Dear colleague,

A flat contact loaded by a spring unloads itself as it wears, because each layer it loses lets the spring extend by the thickness of that layer. I derive here the depth worn after a given sliding distance, show how you can extract the wear coefficient from your readings, and work the numbers for a model polysilicon pawl on a polysilicon ratchet.

**Premises and conventions**

1. *Geometry.* The pawl ends in a prismatic pad of height $H$, whose flat face of constant nominal area $A$ lies against a flat counterface. The pad wears uniformly and the debris leaves the contact. The wear depth $h$ is the removed volume $V$ divided by $A$, and I treat it as a continuous variable.

2. *Counterface.* The ratchet is represented by the tops of its teeth, flat lands that lie at one height and do not wear. The sliding distance $x$ is the accumulated path of the pad on these lands, with $h=0$ at $x=0$. The model assigns no wear to the passage from one land to the next.

3. *Spring.* The pad is pressed along the contact normal by a linear spring with a fixed anchor. Its constant stiffness $k$ is that of the whole load path, including any elastic give of the pad and the ratchet. The initial load is $N_0>0$, and the pad is tall enough that $H>N_0/k$.

4. *Force balance.* The motion is quasi-static, friction does not deflect the spring along the normal, and there is no adhesion. The normal force on the contact therefore equals the spring force $N$, counted positive in compression.

5. *Archard's law.* Sliding through $\mathrm dx$ under the load $N$ removes from the pad the volume

$$\mathrm dV=K\,N\,\mathrm dx. \tag{1}$$

The coefficient $K$ is a positive constant, independent of load, speed and distance slid. It is a volume per load and per sliding distance, with the unit $\mathrm{m^2/N}$.

Further on I relax two of these premises in turn, the unworn counterface and the absence of adhesion.

**From the premises to the wear depth**

Before any wear the spring is compressed by

$$\delta_0=\frac{N_0}{k}.$$

The anchor and the counterface stay in place, so a pad shortened by $h$ remains in contact by letting the spring extend by $h$. The compression is then $\delta_0-h$, and the load is

$$N=k(\delta_0-h)=N_0-kh. \tag{2}$$

This holds as long as $h\le\delta_0$, a condition I shall verify on the solution.

Since the area is constant, $\mathrm dV=A\,\mathrm dh$. Inserting this and (2) into (1) gives

$$\frac{\mathrm dh}{\mathrm dx}=\frac{K}{A}\,(N_0-kh). \tag{3}$$

The combination $Kk/A$ is an inverse length, so I define the wear length

$$\ell=\frac{A}{Kk}, \tag{4}$$

with which (3) becomes

$$\frac{\mathrm dh}{\mathrm dx}+\frac{h}{\ell}=\frac{\delta_0}{\ell}.$$

Multiplication by $e^{x/\ell}$ turns the left side into a total derivative:

$$\frac{\mathrm d}{\mathrm dx}\left(h\,e^{x/\ell}\right)=\frac{\delta_0}{\ell}\,e^{x/\ell}.$$

Integrating from $0$ to $x$ with $h(0)=0$ gives $h\,e^{x/\ell}=\delta_0\,(e^{x/\ell}-1)$. Division by the exponential yields the result,

$$\boxed{\,h(x)=\frac{N_0}{k}\left[1-\exp\!\left(-\frac{Kk\,x}{A}\right)\right]\,} \tag{5}$$

Each step is reversible, so (5) is the unique solution of (3) with this initial value. Putting it back into (2), I find the load

$$N(x)=N_0\,e^{-x/\ell}. \tag{6}$$

The load is positive at every finite $x$. Hence $h<\delta_0<H$: the contact stays closed, the pad is not used up, and (5) holds for all $x\ge0$ under premises 1 to 5.

**What limits the wear**

As $x\to\infty$ the depth tends to $h_\infty=\delta_0=N_0/k$. This limit contains neither $K$ nor $A$. Those two quantities enter through $\ell$, the distance over which the load, and with it the depth still to be worn, falls by the factor $e$. The wear length in turn does not contain $N_0$, so doubling the preload doubles the depth at every distance without changing the shape of the curve.

Compare this with a pad under the constant load $N_0$, for which (1) integrates to

$$h_{\mathrm c}(x)=\frac{KN_0x}{A}=\delta_0\,\xi,\qquad \xi=\frac{x}{\ell}.$$

For $\xi>0$ we have $1-\xi<e^{-\xi}<1$. Integrating these inequalities from $0$ to $\xi$ gives $\xi-\xi^2/2<1-e^{-\xi}<\xi$, and multiplying by $\delta_0$ gives

$$h_{\mathrm c}\left(1-\frac{x}{2\ell}\right)<h<h_{\mathrm c}. \tag{7}$$

The spring-loaded pad thus starts at the constant-load rate $KN_0/A$ and falls behind by a fraction smaller than $x/2\ell$. If your depth readings resolve a fraction $\varepsilon$, you must slide farther than $2\varepsilon\ell$ before the difference can show.

How far does the spring-loaded pad fall behind over longer distances? I plot $h$ and $h_{\mathrm c}$ in units of $\delta_0$ against $x/\ell$, a form in which the curves are the same for all values of the parameters. They start with a common slope, but at $x=\ell$ the constant load has already removed $\delta_0$, whereas the spring-loaded pad has lost only 63 % of that depth and at $x=3\ell$ is levelling off, with 95 % lost.

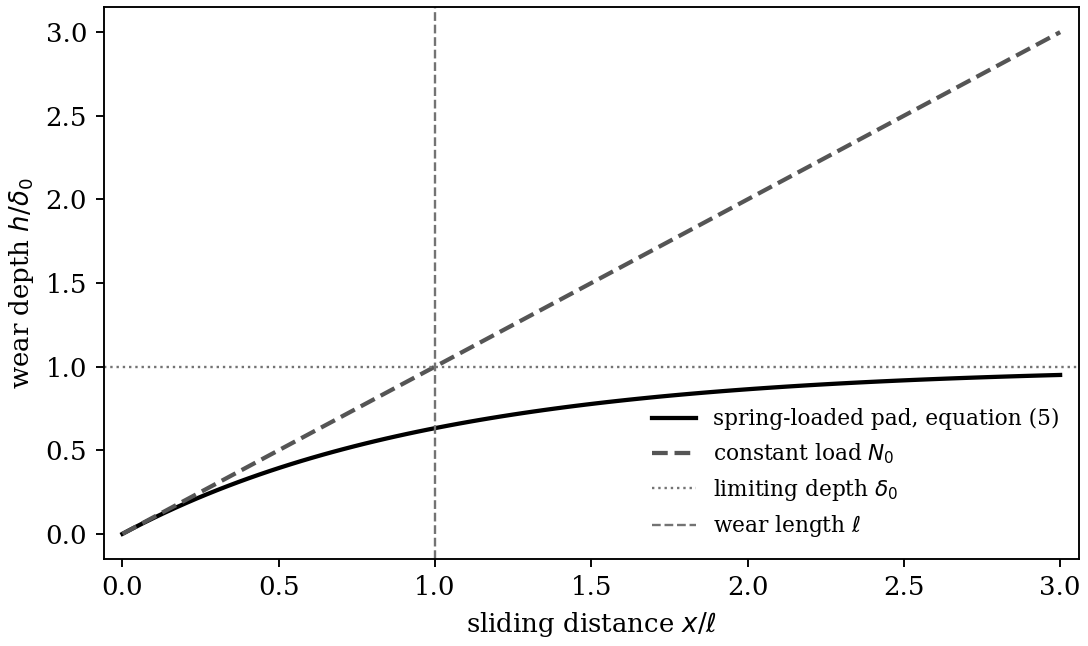

**How you can extract the coefficient**

Take three depth readings $h_1,h_2,h_3$ at the distances $x_1$, $x_1+d$ and $x_1+2d$. By (5), their differences are

$$h_2-h_1=h_\infty e^{-x_1/\ell}(1-r),\qquad h_3-h_2=r\,(h_2-h_1),$$

where $r=e^{-d/\ell}$. The ratio of the two differences gives you $r$. Since also $h_\infty-h_1=h_\infty e^{-x_1/\ell}$, it follows that

$$\ell=-\frac{d}{\ln r},\qquad h_\infty=h_1+\frac{h_2-h_1}{1-r}. \tag{8}$$

Equation (4) then gives $K=A/(k\ell)$. Comparing this $h_\infty$ with a separately measured $N_0/k$ tests the premises.

For a second route, add the premise of Coulomb friction with a constant coefficient $\mu$. The friction force is then $F=\mu N_0e^{-x/\ell}$, and a plot of $\ln F$ against $x$ is a straight line of slope $-1/\ell$. This determines $K$ without knowledge of $\mu$ or $N_0$. The work done against friction follows from (1) in the form $N\,\mathrm dx=(A/K)\,\mathrm dh$:

$$W(x)=\int_0^x\mu N\,\mathrm dx'=\frac{\mu A}{K}\,h(x). \tag{9}$$

It is proportional to the worn depth and tends to the finite value $\mu N_0\ell$.

**The service distance of the pawl**

The wear limits itself by removing the load, which the pawl needs in order to engage. Suppose that engagement requires $N\ge N_{\min}$, with $0<N_{\min}<N_0$. Solving (6) for the distance at which this load is reached gives

$$x_{\mathrm L}=\frac{A}{Kk}\,\ln\frac{N_0}{N_{\min}}. \tag{10}$$

At fixed $N_0$ the service distance is proportional to $1/k$, so a softer spring lasts longer, provided the pad still satisfies $H>N_0/k$.

If your layout fixes the compression $\delta_0$ instead, then $N_0=k\delta_0$ changes with the stiffness, and

$$\frac{\mathrm dx_{\mathrm L}}{\mathrm dk}=\frac{A}{Kk^2}\left[1-\ln\frac{k\delta_0}{N_{\min}}\right].$$

The bracket decreases with $k$ and passes through zero once. The service distance therefore has its maximum at

$$k^*=\frac{e\,N_{\min}}{\delta_0},\qquad x_{\mathrm L}^*=\frac{A\,\delta_0}{e\,K N_{\min}}. \tag{11}$$

**When the ratchet wears too**

Let the lands obey Archard's law with a coefficient $K_{\mathrm r}$, and let their loss be spread uniformly over a track of total area $A_{\mathrm r}$. Both recessions relax the spring, so $N=N_0-k(h+h_{\mathrm r})$, where $h_{\mathrm r}$ is the depth lost by the track. The two rates are

$$\frac{\mathrm dh}{\mathrm dx}=\frac{K}{A}N,\qquad \frac{\mathrm dh_{\mathrm r}}{\mathrm dx}=\frac{K_{\mathrm r}}{A_{\mathrm r}}N.$$

Their sum is equation (3) for the total depth, with $K/A$ replaced by $K/A+K_{\mathrm r}/A_{\mathrm r}$. Hence

$$h+h_{\mathrm r}=\delta_0\left(1-e^{-x/\ell'}\right),\qquad \frac{1}{\ell'}=k\left(\frac{K}{A}+\frac{K_{\mathrm r}}{A_{\mathrm r}}\right). \tag{12}$$

The total depth has the same limit as before. The two rates stand in a constant ratio, so the bodies share this depth in the proportion $K/A$ to $K_{\mathrm r}/A_{\mathrm r}$. For equal coefficients the ratchet takes the fraction $A/(A+A_{\mathrm r})$, and $\ell'$ is shorter than $\ell$ by that same fraction.

**When the faces adhere**

Return to the unworn ratchet, and add a constant attraction $F_{\mathrm a}$ that acts while the faces touch and vanishes when they part. The force balance now makes the repulsive contact force $N+F_{\mathrm a}$, and I take this as the load in Archard's law. Equation (3) keeps its form with $N_0+F_{\mathrm a}$ in place of $N_0$. For an unbroken contact and $H>(N_0+F_{\mathrm a})/k$, therefore,

$$h=\frac{N_0+F_{\mathrm a}}{k}\left(1-e^{-x/\ell}\right). \tag{13}$$

The wear length is unchanged. The spring force vanishes when $h=\delta_0$, that is, when $e^{-x/\ell}=F_{\mathrm a}/(N_0+F_{\mathrm a})$. This happens at the finite distance

$$x_0=\ell\,\ln\left(1+\frac{N_0}{F_{\mathrm a}}\right). \tag{14}$$

Beyond $x_0$ the spring is in tension and adhesion holds the contact closed. On a ratchet the contact opens at the end of each land, after which the relaxed pad stands clear of the lands by $h-\delta_0$. The wear then ends on the land on which $x$ passes $x_0$.

**Numerical illustration**

Take a polysilicon pawl held against a polysilicon ratchet by a spring of stiffness $k$ = 10 N/m. I assume the following parameters, so the results belong to this model and are not properties of polysilicon:

- initial load $N_0$ = 10 µN and least working load $N_{\min}$ = 2 µN;
- pad area $A$ = 4 µm² and pad height $H$ = 2 µm;
- wear coefficient $K$ = 10⁻¹⁴ m²/N and friction coefficient $\mu$ = 0.3;
- sliding distance per tooth $s$ = 5 µm.

The limiting depth is $N_0/k$ = 1 µm, which is less than the pad height, as premise 3 requires. The wear length (4) is $\ell$ = 40 m, and the initial wear rate is 25 nm per metre of sliding. Equations (5) and (6) give:

| Distance $x$ (m) | Teeth passed, $x/s$ | Depth $h$ (nm) | Load $N$ (µN) |
|---|---|---|---|
| 10 | 2.00 × 10⁶ | 221 | 7.79 |
| 40 | 8.00 × 10⁶ | 632 | 3.68 |
| 70 | 1.40 × 10⁷ | 826 | 1.74 |
| 200 | 4.00 × 10⁷ | 993 | 0.0674 |

The friction work (9) tends to 120 µJ. If the ratchet wears with the same coefficient over an assumed track area of 1000 µm², equation (12) shortens the wear length by 0.398 %. If instead an assumed adhesion of 1 µN acts, equation (14) has the spring fully relaxed after 95.9 m.

With neither of these additions, the load reaches $N_{\min}$ at $x_{\mathrm L}$ = 64.4 m, after 1.29 × 10⁷ teeth. The pad has then lost 0.800 µm, whereas a constant load $N_0$ would have removed 1.61 µm over the same distance. At the same initial compression, equation (11) tells you that a spring of 5.44 N/m would give the longest service distance, 73.6 m.

Yours,

A colleague in theory